# Through-focus symmetry of Bossung curves

A Bossung curve plots printed linewidth against defocus at fixed dose. The problems below prove when such a curve is even in defocus, and then apply the result to a KrF lens with coma.

## Premises and conventions

- All lengths are measured at wafer scale. $\mathbf r$ is a position in the image plane and $z$ is the defocus in air, positive along the direction of propagation. The time factor is $e^{-i\omega t}$.
- The pupil coordinate $\mathbf u$ is normalised so that the pupil edge is $|\mathbf u|=1$. With numerical aperture $\mathrm{NA}<1$ and wavelength $\lambda$, set $\kappa = 2\pi\,\mathrm{NA}/\lambda$.
- The mask is thin: one transmission function $t(\mathbf r)$ describes it for every direction of illumination. Its spectrum is $T(\mathbf u)=\int t(\mathbf r)\,e^{-i\kappa\mathbf u\cdot\mathbf r}\,d^2r$.
- Imaging is scalar. A source point $\mathbf s$ produces the field
$$E_{\mathbf s}(\mathbf r,z)=\left(\frac{\mathrm{NA}}{\lambda}\right)^2\int T(\mathbf u-\mathbf s)\,P(\mathbf u,z)\,e^{i\kappa\mathbf u\cdot\mathbf r}\,d^2u .$$
- The pupil function is
$$P(\mathbf u,z)=A(\mathbf u)\,e^{i[2\pi W(\mathbf u)+zD(\mathbf u)]},\qquad D(\mathbf u)=\frac{2\pi}{\lambda}\left(\sqrt{1-\mathrm{NA}^2|\mathbf u|^2}-1\right).$$
Here $A\ge 0$ vanishes outside the pupil, and $W$ is the aberration in waves. We split it as $W=W_e+W_o$, with $W_e(-\mathbf u)=W_e(\mathbf u)$ and $W_o(-\mathbf u)=-W_o(\mathbf u)$.
- Source points are mutually incoherent, so $I(\mathbf r,z)=\int S(\mathbf s)\,|E_{\mathbf s}(\mathbf r,z)|^2\,d^2s$.

## Problem 1: What a real mask does to its spectrum

Let $t$ be real. Relate $T(-\mathbf u)$ to $T(\mathbf u)$. Which phase masks are covered?

**Solution.** Conjugate the definition and use $t^*=t$:
$$T^*(\mathbf u)=\int t(\mathbf r)\,e^{+i\kappa\mathbf u\cdot\mathbf r}\,d^2r=T(-\mathbf u).$$

A real transmission may be positive or negative, so mask phases of 0 and $\pi$ are both covered, with any attenuation. A phase common to the whole mask multiplies every $E_{\mathbf s}$ by the same unit factor and drops out of $I$. The condition on the mask is therefore that $t$ be real up to a common phase. No mirror symmetry of the pattern is needed.

## Problem 2: What conjugation does to the pupil

Let $A(-\mathbf u)=A(\mathbf u)$. Express $P^*(-\mathbf u,z)$ through a pupil function at defocus $-z$.

**Solution.** $D$ depends on $|\mathbf u|$, so it is even. Reversing $\mathbf u$ changes the sign of $W_o$, and conjugation then changes the sign of the whole phase:
$$P^*(-\mathbf u,z)=A(\mathbf u)\,e^{i[2\pi W_o(\mathbf u)-2\pi W_e(\mathbf u)-zD(\mathbf u)]}.$$

The odd aberration has changed sign twice and is back where it began. The even aberration and the defocus have each changed sign once. Hence
$$P^*(-\mathbf u,z)\big|_{W_e,\,W_o}=P(\mathbf u,-z)\big|_{-W_e,\,W_o}.$$

## Problem 3: The symmetry theorem

Combine the two results for a source with $S(-\mathbf s)=S(\mathbf s)$.

**Solution.** Conjugate the field and substitute $\mathbf u\to-\mathbf u$:
$$E^*_{\mathbf s}(\mathbf r,z)=\left(\frac{\mathrm{NA}}{\lambda}\right)^2\int T^*(-\mathbf u-\mathbf s)\,P^*(-\mathbf u,z)\,e^{i\kappa\mathbf u\cdot\mathbf r}\,d^2u .$$

Problem 1 gives $T^*(-\mathbf u-\mathbf s)=T(\mathbf u+\mathbf s)$. With Problem 2, the right side is the field of source point $-\mathbf s$ at defocus $-z$, with $W_e$ reversed. Taking squared moduli,
$$|E_{\mathbf s}(\mathbf r,z)|^2_{W_e}=|E_{-\mathbf s}(\mathbf r,-z)|^2_{-W_e}.$$

Multiply by $S(\mathbf s)=S(-\mathbf s)$ and integrate over the source:
$$I(\mathbf r,z)\big|_{W_e,\,W_o}=I(\mathbf r,-z)\big|_{-W_e,\,W_o}.$$

If $W_e$ is zero, or a constant, which drops out of the modulus, this becomes
$$\boxed{I(\mathbf r,z)=I(\mathbf r,-z)}$$
for any odd aberration $W_o$. The position $\mathbf r$ is the same on both sides: the two images coincide without a mirror reflection.

## Problem 4: From the image to the Bossung curve

A threshold resist places an edge where $\eta\,I(\mathbf r,z)=I_{th}$, with $\eta$ the relative dose. What follows for linewidth, line position and the slope of the Bossung curve? What does an asymmetric curve imply?

**Solution.** Under the premises of the theorem, the images at $z$ and $-z$ cross the threshold at the same points. Each edge position is even in $z$, and so are the linewidth and the line centre, at every dose for which the line prints. Where the linewidth is differentiable at $z=0$, its slope there is zero.

Now read this backwards. Within the scalar thin-mask model, an asymmetry about $z=0$ requires at least one of the following:

1. a non-constant even aberration;
2. a mask phase other than 0 or $\pi$, after removal of a common phase;
3. a source with $S(-\mathbf s)\ne S(\mathbf s)$;
4. a pupil amplitude with $A(-\mathbf u)\neq A(\mathbf u)$.

These are necessary conditions, and one special case shows that an even aberration need not tilt the curve. If $2\pi W_e=z_0D+\text{const}$ and the other premises hold, then $z$ enters through $z+z_0$. The curve is even about $z=-z_0$: it is displaced and keeps its symmetry.

## Problem 5: Breaking the symmetry with three beams

A grating of period $p$ is lit on axis. The pupil passes orders $0$ and $\pm1$, with amplitudes $c_0$, $a e^{i\beta}$ and $b e^{i\beta}$, where $c_0,a,b>0$. The phase $\beta$ collects the mask phase and the even aberration of the first orders relative to order 0. Defocus adds $\delta=zD(g)$ to both first orders, where $g=\lambda/(p\,\mathrm{NA})$ is their distance from the pupil centre. Find $I(x,z)-I(x,-z)$.

**Solution.** With $q=2\pi x/p$,
$$I=c_0^2+a^2+b^2+2c_0\left[a\cos(\delta+\beta+q)+b\cos(\delta+\beta-q)\right]+2ab\cos2q .$$

Subtract the same expression with $\delta\to-\delta$:
$$I(x,z)-I(x,-z)=-4c_0\sin\delta\left[(a+b)\sin\beta\cos q+(a-b)\cos\beta\sin q\right].$$

- For $a=b$ and $\beta=0$ or $\pi$ the difference vanishes.
- For $a=b$ and any other $\beta$ between 0 and $2\pi$ the first term remains. This is the effect of mask phase or even aberration.
- For $a\ne b$ and $\beta=0$ the second term remains. This is the effect of an uneven pupil amplitude.
- An odd aberration adds $+\psi$ to one first order and $-\psi$ to the other. It replaces $q$ by $q+\psi$ and moves the pattern sideways, without creating a difference where there was none.

## Problem 6: One off-axis source point and coma

Dark lines of width $w$ and transmission 0 stand at period $p$ on a clear mask, centred on $x=0$. A source point $s$ on the $x$ axis sends orders $0,\pm1$ through a pupil with $A=1$, at $u=s$ and $u=s\pm g$. Coma has the form $W=C(3u^3-2u)$ along this axis. Find the image, its linewidth and its plane of best focus.

**Solution.** The Fourier coefficients of the mask are
$$c_0=1-\frac wp,\qquad c_{\pm1}=c_1=-\frac{1}{\pi}\sin\frac{\pi w}{p}.$$

Let $\Phi(u)=2\pi W(u)+zD(u)$ and define
$$\delta_s=\tfrac12[\Phi(s+g)+\Phi(s-g)]-\Phi(s),\qquad \psi_s=\tfrac12[\Phi(s+g)-\Phi(s-g)].$$

Relative to order 0, the first orders carry phases $\delta_s\pm(q+\psi_s)$, so
$$I_s=c_0^2+4c_0c_1\cos\delta_s\cos(q+\psi_s)+4c_1^2\cos^2(q+\psi_s).$$

Setting $I_s=I_{th}$ gives a quadratic in $\cos(q+\psi_s)$. When the centre of the line lies below threshold and the centre of the space above it, the linewidth at unit dose is
$$L_s=\frac p\pi\arccos\frac{c_0\cos\delta_s-\sqrt{I_{th}-c_0^2\sin^2\delta_s}}{2|c_1|}.$$

So $\psi_s$ moves the line, while $\delta_s$ sets its width. The width is even in $\delta_s$, and $\delta_s=0$ defines best focus for this source point.

For the coma part of $\delta_s$, the linear term cancels and the cubic term leaves $18\pi C s g^2$. Therefore
$$\delta_s=18\pi C s g^2+zK_s,\qquad K_s=\tfrac12[D(s+g)+D(s-g)]-D(s),$$
and best focus lies at
$$z_b(s)=-\frac{18\pi C s g^2}{K_s}.$$

Since $D$ is concave, $K_s<0$; it is also even in $s$. Hence $z_b(-s)=-z_b(s)$: coma moves the best focus of opposite source points in opposite directions. A lone off-axis point with coma has a width curve that is not centred on $z=0$. Without coma its width is even in $z$, although $\psi_s$ still makes the line walk sideways with defocus.

## Problem 7: KrF lens with coma, 180 nm lines

A model KrF lens has an assumed wavelength of 248 nm and an assumed NA of 0.6. It prints 180 nm dark lines at an assumed period of 540 nm. Coma acts across the lines with $C=$ 0.03 waves, where $C$ is the coefficient of $(3\rho^3-2\rho)\cos\theta$ in polar pupil coordinates. The assumed source has three equal points at $s=-\sigma,0,\sigma$ on the $x$ axis, with $\sigma=$ 0.2. The pupil amplitude is 1.

Choose $I_{th}$ so that the aberration-free image in focus prints at size for $\eta=1$. Find the Bossung curves at defocus 0 and $\pm$100 nm. Then break the symmetry in two ways.

**Solution.** The first orders sit at distance $g=$ 0.765 from order 0. Since $\sigma+g<1$ and $2g-\sigma>1$, every source point sends orders $0,\pm1$ through the pupil and no others. Problem 6 therefore gives the image as
$$I=\tfrac13(I_{-\sigma}+I_0+I_{\sigma}).$$

In focus and without aberration, $\delta_s=\psi_s=0$ for all three points, so
$$I_{th}=\left[c_0+2c_1\cos\frac{\pi w}{p}\right]^2,$$
which is 0.153 of the clear-field intensity.

The mask is real, the source and pupil amplitude are even, and coma is odd. The theorem predicts equal linewidths at opposite defocus. Solving $\eta I=I_{th}$ for both edges gives these linewidths in nm:

| Defocus (nm) | $\eta=$ 0.9 | $\eta=1$ | $\eta=$ 1.1 |
|---|---|---|---|
| −100 | 175.7 | 166.3 | 157.7 |
| 0 | 185.5 | 177.6 | 170.6 |
| +100 | 175.7 | 166.3 | 157.7 |

The first and last rows agree at each dose. The edges agree one by one as well: at unit dose the right edge lies at 84.2 nm for negative defocus and at 84.2 nm for positive defocus.

The symmetry comes from pairing. Taken alone, the point $+\sigma$ has its best focus at 68.3 nm, and the point $-\sigma$ has its best focus at the opposite defocus. Their sum is even in $z$.

The plot below shows the linewidth against defocus at unit dose, with $C=$ 0.03 waves and $\sigma=$ 0.2, for each of these two points alone; the markers are the three-point source's values from the table. The two curves are mirror images with their maxima on opposite sides of $z=0$, while the markers at opposite defocus stand at the same height.

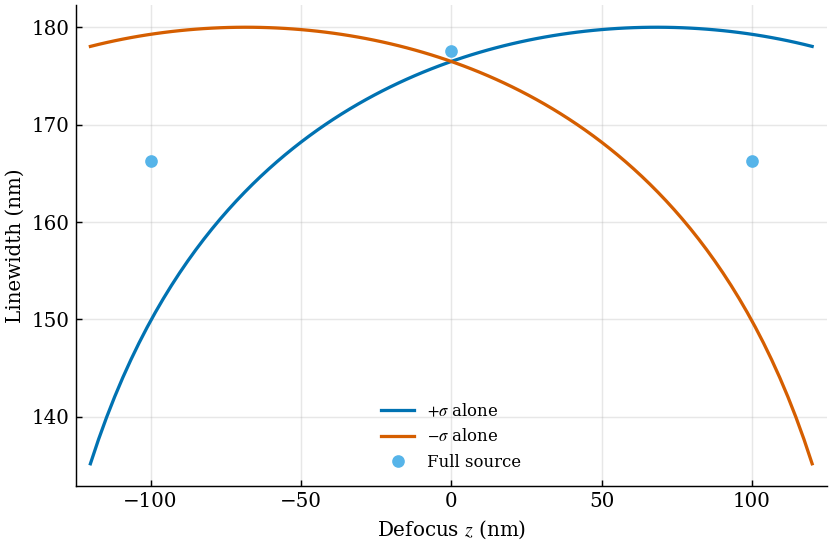

Now break one premise at a time, at unit dose:

- **Broken source:** keep the coma and let the point $+\sigma$ alone illuminate the mask.
- **Even aberration:** restore the three-point source and replace coma by spherical aberration $W=C(6u^4-6u^2+1)$ with the same $C$.

| Defocus (nm) | Coma, $+\sigma$ alone (nm) | Spherical, full source (nm) |
|---|---|---|
| −100 | 149.8 | 171.9 |
| 0 | 176.5 | 176.2 |
| +100 | 179.3 | 154.0 |

The linewidths at opposite defocus now differ by 29.4 nm for the broken source and by 17.8 nm for spherical aberration. By Problem 3, reversing the sign of the spherical coefficient exchanges the first and last entries of its column.

For this model lens, coma with the balanced source leaves every Bossung curve even in defocus. An asymmetric curve must therefore be traced to one of the four causes in Problem 4; coma can contribute to it once one of them is present, as the single source point shows.